## Half-cell error at a reactive wall: trimethylgallium in a showerhead gap

### Problem

Trimethylgallium (TMGa), dilute in a carrier gas, crosses the gap between a close-coupled showerhead and a wafer. A reactor model describes the gap under these premises:

- The state is steady, and concentration varies along the height $z$ alone, with $z=0$ at the wafer and $z=H$ at the showerhead.
- TMGa moves by diffusion alone, with a constant diffusion coefficient $D$, and does not react in the gas.
- The showerhead plane holds the concentration $c_0$. The wafer consumes TMGa at the rate $k c_s$ per unit area, where $c_s$ is the concentration at $z=0$.
- The gas is ideal and has a uniform temperature $T$.

The flux $J$ is counted positive towards the wafer.

| Quantity | Symbol | Value |
|---|---|---|
| Gap height | $H$ | 12 mm |
| Gas temperature | $T$ | 900 K |
| TMGa partial pressure at the showerhead | $p_0$ | 10 Pa |
| Diffusion coefficient (assumed) | $D$ | 20 cm²/s |
| Surface rate coefficient (assumed) | $k$ | 3 m/s |
| Number of equal cells across the gap | $N$ | 8 |

The gap is divided into $N$ cells of height $d=H/N$, with concentrations $c_1,\dots,c_N$ stored at the cell centres and $c_1$ next to the wafer. The showerhead value $c_0$ is imposed on the top face of cell $N$. At the wafer, the program sets the flux to $k c_1$, so that the first cell-centre concentration stands in for $c_s$.

1. Find the flux that the continuous model gives.
2. Find the flux that the program gives, and its relative error.
3. Correct the wall condition. Find also the rate coefficient that the uncorrected program would need in order to return the true flux on this mesh.
4. Find the smallest number of equal cells for which the uncorrected condition overestimates the flux by less than 1%.

### Solution

**1. Flux of the continuous model.** Without a gas-phase source, the flux $J=D\,dc/dz$ is the same at every height. The profile is therefore linear, and

$$c_0-c_s=\frac{JH}{D},\qquad c_s=\frac{J}{k}.$$

Adding the two concentration differences gives

$$J=\frac{c_0}{S},\qquad S=\frac1k+\frac HD .$$

$S$ is the total resistance: a surface part and a diffusion part in series. Their values are

- $1/k$ = 0.333 s/m,
- $H/D$ = 6 s/m,
- $S$ = 6.33 s/m.

The ideal-gas law gives $c_0=p_0/(RT)$ = 0.00134 mol/m³. Hence

$J$ = (0.00134 mol/m³) / (6.33 s/m) = 2.11 × 10⁻⁴ mol/(m² s).

**2. Flux of the discretised model.** In the steady state, as much TMGa enters each cell as leaves it, so one flux $J_\mathrm{num}$ passes through every face. The face conditions, from the wafer upwards, are

$$J_\mathrm{num}=k c_1,$$

$$J_\mathrm{num}=\frac{D}{d}\,(c_{i+1}-c_i),\qquad i=1,\dots,N-1,$$

$$J_\mathrm{num}=\frac{D}{d/2}\,(c_0-c_N).$$

The last line contains half a cell height because the top face lies $d/2$ above the centre of cell $N$. Solve each line for its concentration difference and add them all. The intermediate concentrations cancel, which leaves

$$c_0=J_\mathrm{num}\left[\frac1k+\frac{(N-1)d}{D}+\frac{d}{2D}\right].$$

Since $Nd=H$, this is

$$J_\mathrm{num}=\frac{c_0}{S-\dfrac{d}{2D}} .$$

The program has lost the resistance $d/(2D)$ of the gas between the wafer and the first cell centre. The relative error follows from $J=c_0/S$:

$$\varepsilon=\frac{J_\mathrm{num}-J}{J}=\frac{S}{S-d/(2D)}-1=\frac{d/(2D)}{S-d/(2D)} .$$

It is positive, because $S>H/D>d/(2D)$: the flux is overestimated.

For this mesh, $d$ = 1.50 mm and the missing resistance is $d/(2D)$ = 0.375 s/m. Then

- $S-d/(2D)$ = 5.96 s/m,
- $J_\mathrm{num}$ = 2.24 × 10⁻⁴ mol/(m² s),
- $\varepsilon$ = (0.375 s/m) / (5.96 s/m) = 6.29%.

A bound that needs neither $k$ nor $D$ follows from the same formula. At fixed $D$, $H$ and $d$, the error grows as $S$ falls, and $S$ falls towards $H/D$ as $k\to\infty$. Therefore

$$\varepsilon<\frac{d/2}{H-d/2}=\frac{1}{2N-1}$$

for every finite $k$. With 8 cells the bound is 6.67%.

**3. Corrected wall condition.** Keep $c_s$ as a separate unknown and require that the flux through the lower half of the first cell equal the surface consumption:

$$\frac{D}{d/2}\,(c_1-c_s)=k c_s .$$

This gives $c_s=c_1/[1+kd/(2D)]$, and the wall flux becomes

$$J=k_\mathrm{eff}\,c_1,\qquad k_\mathrm{eff}=\frac{k}{1+\dfrac{kd}{2D}},\qquad \frac1{k_\mathrm{eff}}=\frac1k+\frac{d}{2D}.$$

Replacing $1/k$ by $1/k_\mathrm{eff}$ in the sum of part 2 restores the missing term. The total resistance is again $S$, and the discretised flux equals $c_0/S$ for any $N$.

The same algebra answers the second question. The uncorrected program returns the true flux if its rate coefficient is set to $k_\mathrm{eff}$. Here

$1/k_\mathrm{eff}$ = 0.333 s/m + 0.375 s/m = 0.708 s/m,

so $k_\mathrm{eff}$ = 1.41 m/s. This is less than half of the assumed $k$, although the flux error was 6.29%. The missing resistance is small beside $S$, but it exceeds $1/k$. A rate coefficient fitted with the uncorrected condition thus contains the cell height $d$, and it changes when the mesh is changed.

**4. Mesh for a prescribed error.** Let $\varepsilon_t$ be the permitted fraction. The condition $\varepsilon<\varepsilon_t$ reads

$$\frac{d}{2D}<\varepsilon_t\left(S-\frac{d}{2D}\right)
\quad\Longrightarrow\quad
d<\frac{2DS\,\varepsilon_t}{1+\varepsilon_t}.$$

For $\varepsilon_t$ = 1%, the right-hand side is 0.2508 mm. Dividing the gap height by it gives

$N$ > (12 mm) / (0.2508 mm) = 47.84.

The smallest whole number that satisfies this is $N$ = 48, for which $\varepsilon$ = 0.997%. With one cell fewer the error is 1.02%, above the limit.

The choice of mesh in part 4 can be read from the error $\varepsilon$ of the uncorrected condition, plotted against $N$ for $H$ = 12 mm and $D$ = 20 cm²/s, with the assumed $k$ = 3 m/s and with a less reactive surface, $k$ = 0.1 m/s. Both curves fall as cells are added, and the less reactive surface meets the 1% limit with fewer cells.

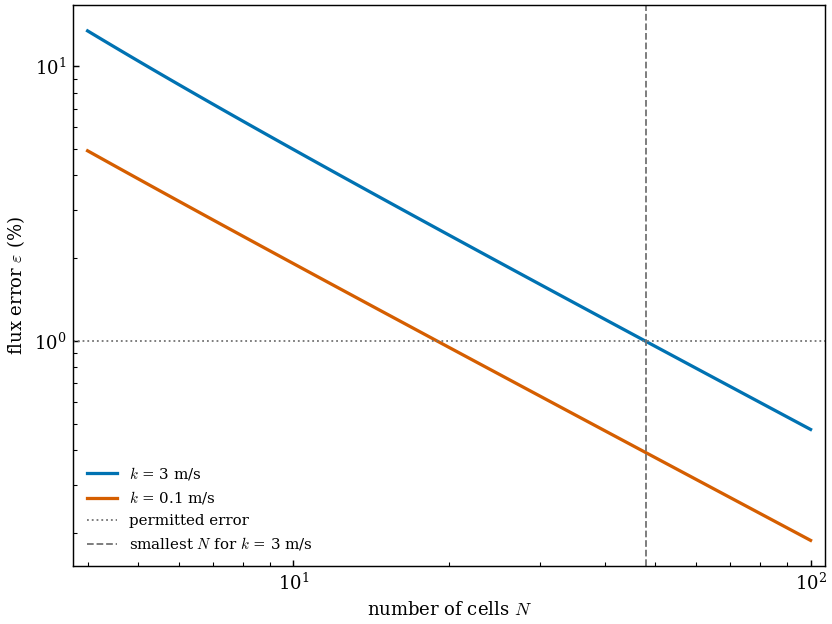

### Results

| Wall condition, 8 cells | Total resistance | Flux in mol/(m² s) |
|---|---|---|
| $J=k c_1$ | $S-d/(2D)$ | 2.24 × 10⁻⁴ |
| $J=k_\mathrm{eff}c_1$ | $S$ | 2.11 × 10⁻⁴ |

The numerical values belong to the model with the assumed $D$ and $k$. The formulas hold under the premises listed in the problem.